SOLUTION KEY: ACOUSTIC POLARON AND SELF-TRAPPING

Question. A single hole in an isotropic parabolic band of mass m couples through a deformation potential D to longitudinal acoustic phonons of speed s in a continuum of density ρ. Phonon wavevectors are cut off at |k| = K.
(a) Write the Hamiltonian in dimensionless form.
(b) Find the energy of the extended polaron.
(c) Find the energy of a localised hole.
(d) Find where the localised state becomes the lower one.
(e) Show that the change sharpens as the cutoff grows.
(f) Apply the result to a model of heavy holes in Ge.

Conventions. Hole energy is counted positive into the valence band, from the band edge. The phonon zero-point energy is left out. The crystal is at zero temperature and has volume Ω → ∞. The dispersion is ω = sk, and every sum over k runs over 0 < |k| < K.

(a) Hamiltonian and units [4 marks]

The displacement field of the longitudinal modes is

u(r) = Σ_k √(ħ/(2ρΩsk)) (k/|k|) [a_k exp(ik·r) + a_k† exp(−ik·r)].

The hole feels the potential D ∇·u. The divergence brings down a factor i|k|, so

H = p²/2m + Σ_k ħsk a_k†a_k + Σ_k [V_k a_k exp(ik·r) + h.c.],
|V_k|² = D²ħk/(2ρΩs).    (1)

Measure wavevectors in ms/ħ and energies in ms², and define

k0 = ħK/(ms),  α = D²m²/(8πρħ³s).

For any function F that depends on |k| alone, Σ_k → Ω/(2π)³ ∫4πk² dk gives

Σ_k |V_k|² F = [D²ħ/(4π²ρs)] ∫₀^K k³ F dk.

Put k = (ms/ħ)q. The prefactor becomes D²m⁴s³/(4π²ρħ³), which is (2α/π)(ms²)². Hence

Σ_k |V_k|² F = (2α/π)(ms²)² ∫₀^k0 q³ F dq.    (2)

(b) Extended polaron [5 marks]

Apply the unitary operator U = exp(−i r·Σ_k k a_k†a_k). It transforms a_k into a_k exp(−ik·r), and p into p − Σ_k ħk a_k†a_k. The position r then drops out of H, so p is conserved in the new frame, where it is the total momentum. For total momentum zero,

H₀ = (1/2m)(Σ_k ħk a_k†a_k)² + Σ_k ħsk a_k†a_k + Σ_k (V_k a_k + V_k* a_k†).

Take as trial state a product of coherent states, a_k|f⟩ = f_k|f⟩. The occupation of each mode has a Poisson distribution, with ⟨N_k²⟩ = |f_k|⁴ + |f_k|², and different modes are independent. Therefore

⟨(Σ_k ħk N_k)²⟩ = Σ_k ħ²k²|f_k|² + (Σ_k ħk|f_k|²)².

For |f_k| even in k the last term vanishes, and

⟨H₀⟩ = Σ_k [(ħsk + ħ²k²/2m)|f_k|² + V_k f_k + V_k* f_k*].

Completing the square gives f_k = −V_k*/(ħsk + ħ²k²/2m). Its modulus is even in k, as required. The energy is

E_ext = −Σ_k |V_k|²/(ħsk + ħ²k²/2m).    (3)

This is also the second-order perturbation energy of a hole at rest: the intermediate state holds one phonon k and a hole recoiling with −ħk.

In the chosen units the denominator is ms²(q + q²/2). Equation (2) gives

E_ext = −(2α/π) ms² ∫₀^k0 q²/(1 + q/2) dq.

Division yields q²/(1 + q/2) = 2q − 4 + 8/(q + 2), so that

E_ext = −(2α/π)[k0² − 4k0 + 8 ln(1 + k0/2)] ms².    (4)

As the expectation value of H in a trial state, (4) is an upper bound to the ground-state energy for every α.

(c) Localised hole [5 marks]

Now take a product of a fixed hole wavefunction ψ(r) and coherent phonon states. With F_k = ∫|ψ|² exp(ik·r) d³r,

⟨H⟩ = T + Σ_k [ħsk|f_k|² + V_k F_k f_k + c.c.],

where T is the kinetic energy of ψ and c.c. refers to the linear term. Completing the square gives f_k = −V_k*F_k*/(ħsk) and

E_loc = T − Σ_k |V_k|²|F_k|²/(ħsk).    (5)

Since |F_k| ≤ 1, equation (2) limits the energy gained from the lattice to

(2α/π) ms² ∫₀^k0 q² dq = (2α/3π) k0³ ms².    (6)

This is the full-localisation value. The kinetic cost must be set against it.

Choose ψ ∝ exp(−r²/2a²). Then T = 3ħ²/(4ma²) and F_k = exp(−k²a²/4). Let x = 1/(Ka), so that T = (3/4)x²k0² ms². For a packet with Ka of order one the cost is thus of order k0² ms². Reaching (6) itself would require a → 0, where T diverges, so the width has to be optimised.

Substitute q = k0 t in (5) and write g = αk0:

E_loc/(k0² ms²) = (3/4)x² − (2g/π) J(x),    (7)
J(x) = ∫₀¹ t² exp(−t²/2x²) dt.

Apart from the overall factor k0², the coupling and the cutoff enter (7) through the product αk0 alone.

Extending the integral to infinity shows that J(x) < x³√(π/2). Hence E_loc > 0 for 0 < x < (3/4)√(π/2)/g. Within this family, a wide packet that contracts must first pass through positive energies: a barrier separates it from any self-trapped state of negative energy.

(d) Crossover [6 marks]

Write (4) in the same form:

E_ext/(k0² ms²) = −(2g/π) L,    (8)
L = ∫₀¹ t²/(1 + k0t/2) dt = [k0² − 4k0 + 8 ln(1 + k0/2)]/k0³.

By (7) and (8), the localised energy is the lower one if some x satisfies (3/4)x² < (2g/π)(J − L). This requires J > L. The crossover value of αk0 is therefore

g_c = min over x of (3π/8) x²/(J(x) − L), with J(x) > L.    (9)

The minimum exists. J rises with x towards 1/3, and L < 1/3, so the allowed range is not empty. The expression in (9) diverges at both ends of that range.

To locate the minimum, set the derivative to zero: 2(J − L) = xJ′. Differentiation under the integral and one integration by parts give

xJ′ = 3J − exp(−1/2x²).

With y = 1/x = Ka the condition becomes

J = exp(−y²/2) − 2L.    (10)

Integration by parts also gives J = y⁻³ ∫₀^y exp(−u²/2) du − y⁻² exp(−y²/2). Insert this in (10) and multiply by y³:

h(y) = ∫₀^y exp(−u²/2) du − (y + y³) exp(−y²/2) + 2Ly³ = 0.    (11)

There is one positive root. Indeed

h′(y) = y²[(y² − 2) exp(−y²/2) + 6L].

The bracket starts at 6L − 2 < 0 and rises until y = 2, where it is positive. It stays positive beyond that point, because y² > 2 there. So h starts at zero, falls, and then rises to infinity, crossing zero once. Call this root y_c. From (10), J − L = exp(−y_c²/2) − 3L, and (9) becomes

g_c = 3π/{8y_c²[exp(−y_c²/2) − 3L]}.    (12)

Large cutoff. L decreases as k0 grows, and L < 1/k0. At each x the expression in (9) then decreases while the allowed range widens, so g_c decreases with k0. Its limit follows by setting L = 0. Equation (11) then has the single positive root y_∞ = 2.137: here h falls up to y = √2 and rises afterwards to √(π/2). Equation (12) gives

αk0 → g_∞ = (3π/8) exp(y_∞²/2)/y_∞² = 2.531.    (13)

To confirm the limit, note that J − L < J implies g_c ≥ g_∞. Conversely, using x = 1/y_∞ in (9) gives an upper estimate of g_c that tends to g_∞ as L → 0.

Thus self-trapping, within these two families of trial states, sets in at αk0 of order one. The critical coupling itself falls as α_c = g_c/k0.

(e) Sharpness [3 marks]

The better bound on the ground-state energy is the smaller of E_ext and the minimum of E_loc over x. Compare its slopes in α on the two sides of the crossover, at fixed k0.

On the extended side, (8) gives

dE/dα = −(2/π)k0³L ms².

On the localised side the optimal x changes with α. At the crossover E_loc − E_ext is nowhere negative and vanishes at x_c = 1/y_c, so E_loc is stationary there. The shift of x therefore contributes nothing in first order, and

dE/dα = −(2/π)k0³J(x_c) ms².

The slope grows in magnitude by the factor J(x_c)/L, which exceeds one because J > L. For k0 → ∞, (8) gives k0L → 1, while (10) gives J(x_c) → exp(−y_∞²/2) = 0.102. Hence

slope ratio → 0.102 k0.    (14)

The kink in the variational energy sharpens in proportion to the cutoff.

(f) Heavy holes in Ge [5 marks]

Model. The heavy-hole band is replaced by one isotropic parabola of assumed mass 0.33 free-electron masses, with an assumed deformation potential D = 5 eV. The density is assumed to be 5.3 g/cm³. The longitudinal modulus is taken in every direction as C11 = 129 GPa (compiled value, M. Råsander 2015), so s = √(C11/ρ). The cutoff sphere holds one longitudinal mode per primitive cell. With two atoms of mass M = 72.63 amu per cell,

K³/(6π²) = ρ/(2M).

Step 1: scales.
s = 4.93 km/s
K = 10.9 nm⁻¹
ms² = 0.0457 meV
k0 = ħK/(ms) = 776

Step 2: coupling.
α = 7.52 × 10⁻⁵
αk0 = 0.0584

The product αk0 also follows directly from its definition as D²mK/(8πħ²C11).

Step 3: which state is lower?
Here αk0 is smaller than g_∞ = 2.53. Since g_c ≥ g_∞, the extended state lies below every localised Gaussian. Equation (4) gives its energy:

E_ext = −1.31 meV.

Step 4: distance from the crossover.
For this k0, (11) and (12) give y_c = 2.12 and g_c = 2.56. Because α is proportional to D², and k0 does not contain D, the model would cross over at

D_c = D √(g_c/(αk0)) = 33.1 eV.

The Gaussian at that point has a = y_c/K = 0.194 nm, and the slope of the energy in α jumps by a factor of 81.0.

How does the localised hole become the lower state as D grows? The plot shows the energy of the Gaussian packet, counted from that of the extended polaron, against x = 1/(Ka) for deformation potentials below, at and above D_c, with k0 = 776 held fixed. At D_c the minimum just touches zero, while a barrier still separates it from wide packets at small x; for the larger D the minimum lies below the extended state.

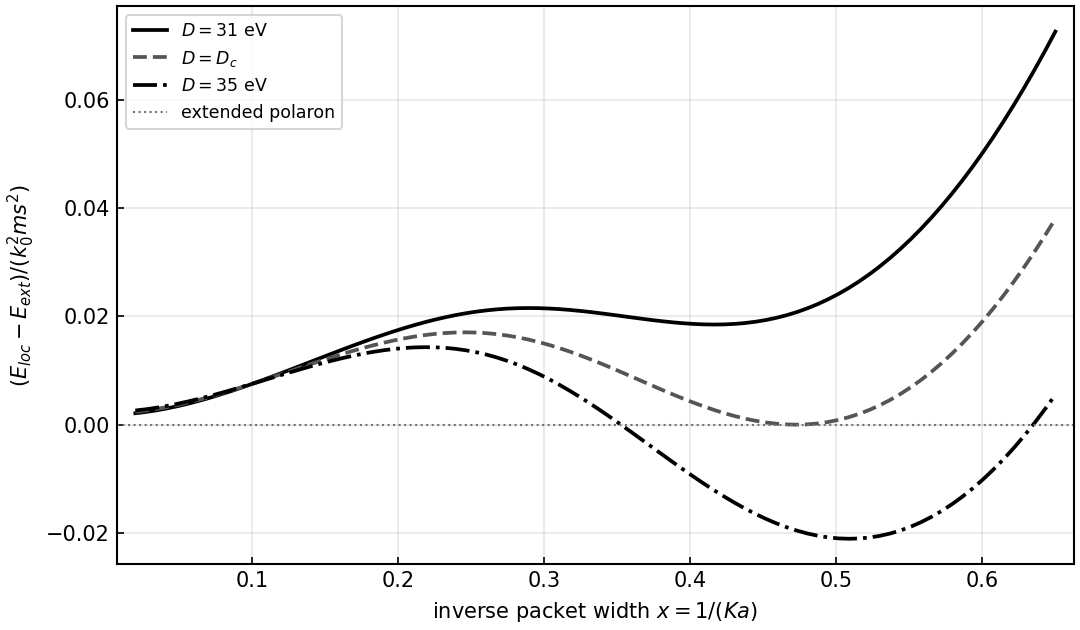

Answer: with the assumed parameters the model heavy hole is an extended polaron, lowered by 1.31 meV. Self-trapping within the trial states used would require a deformation potential of 33.1 eV.